## Question: how long is the stacking fault after the longer oxidation?

A model silicon wafer is oxidised at constant temperature, starting from a bare surface. Its oxide thickness $x$ obeys the Deal–Grove law $x^2+Ax=Bt$, with assumed $A=$ 1000 nm and $B=$ 25 nm²/s. A stacking fault starts from zero length and measures $L_1=$ 100 nm at $t_1=$ 100 s.

The fault climbs at a rate proportional to $S-1$, where $S$ is the self-interstitial concentration divided by its equilibrium value. Injection is linear: $S-1\propto v^n$ with $n=1$ and $v=dx/dt$. Shrinkage is neglected. What is the length $L_2$ at $t_2=$ 400 s?

## Answer

The length is $L_2=$ 397 nm. Using the parabolic-limit time exponent $1-n/2$ here gives a different number, as the following attempt shows.

### Wrong attempt

**This attempt is wrong.**

1. Fault growth follows $L\propto t^{1-n/2}$.
2. For $n=1$ this becomes $L\propto t^{1/2}$.
3. Hence $L_2=L_1\sqrt{t_2/t_1}=$ 200 nm. **(Wrong answer.)**

### The symptom

If $L\propto t^{1/2}$, then $dL/dt\propto t^{-1/2}$, so between $t_1$ and $t_2$ the climb rate would fall to 0.500 of its earlier value. For $n=1$ the climb rate is proportional to $v$, and the Deal–Grove law gives

$$v=\frac{B/A}{\sqrt{1+t/\tau}},\qquad \tau=\frac{A^2}{4B}.$$

Here $\tau=$ 10000 s, so $v$ falls only to 0.985 of its earlier value. The two rates contradict each other.

### The faulty line

It is line 1. The exponent $1-n/2$ comes from $v\propto t^{-1/2}$, which is the limit $t\gg\tau$. Here $t_2/\tau=$ 0.0400, so the oxidation is close to its linear limit, where $v$ and the driving force $S-1$ are constant.

### Mended derivation

Collect the constant factors into $k$ and integrate from zero length:

$$\frac{dL}{dt}=k\,v^n,\qquad L(t)=k\int_0^t v^n\,dt'.$$

**Parabolic oxidation.** With $x=\sqrt{Bt}$, $v=\tfrac12\sqrt{B/t}$. For $0<n<2$,

$$L=k\left(\frac B4\right)^{n/2}\frac{t^{\,1-n/2}}{1-n/2}.$$

Square-root injection, $n=1/2$, gives $L\propto t^{3/4}$. Linear injection, $n=1$, gives $L\propto t^{1/2}$.

**Linear oxidation.** With $v=B/A$,

$$L=k\left(\frac BA\right)^n t,$$

so the time exponent is 1 whatever the value of $n$.

**The case asked about.** For $n=1$ the integral needs neither limit, because $\int_0^t v\,dt'=x(t)$:

$$L=kx=\frac{kA}{2}\left(\sqrt{1+t/\tau}-1\right).$$

The constant $k$ cancels in the ratio:

$$\frac{L_2}{L_1}=\frac{\sqrt{1+t_2/\tau}-1}{\sqrt{1+t_1/\tau}-1}=\text{3.97}.$$

This gives $L_2=$ 397 nm.

Integrating the climb rate for $n=1$ gives $L=kx$, plotted here against time together with its linear and parabolic limits, for $A=$ 1000 nm, $B=$ 25 nm²/s and $k$ fixed by $L_1=$ 100 nm at $t_1=$ 100 s. At $t_2$ the full result still lies close to the linear limit, and it approaches the parabolic one only well beyond $\tau$.

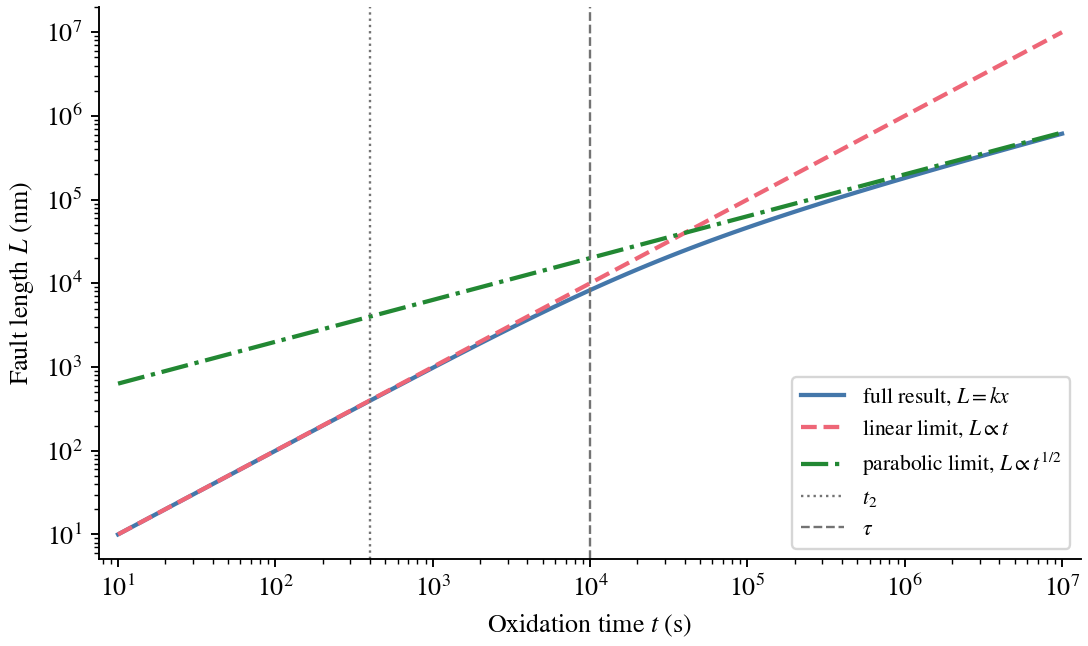

### Size of the error

The wrong attempt gives 200 nm instead of 397 nm, which is too short by 49.6 %. In the linear limit the wrong length is the right one multiplied by $(t_1/t_2)^{n/2}$. For $n=1$ this factor is $\sqrt{t_1/t_2}$, so the shortfall grows as the prediction is carried to a larger $t_2/t_1$ within that limit.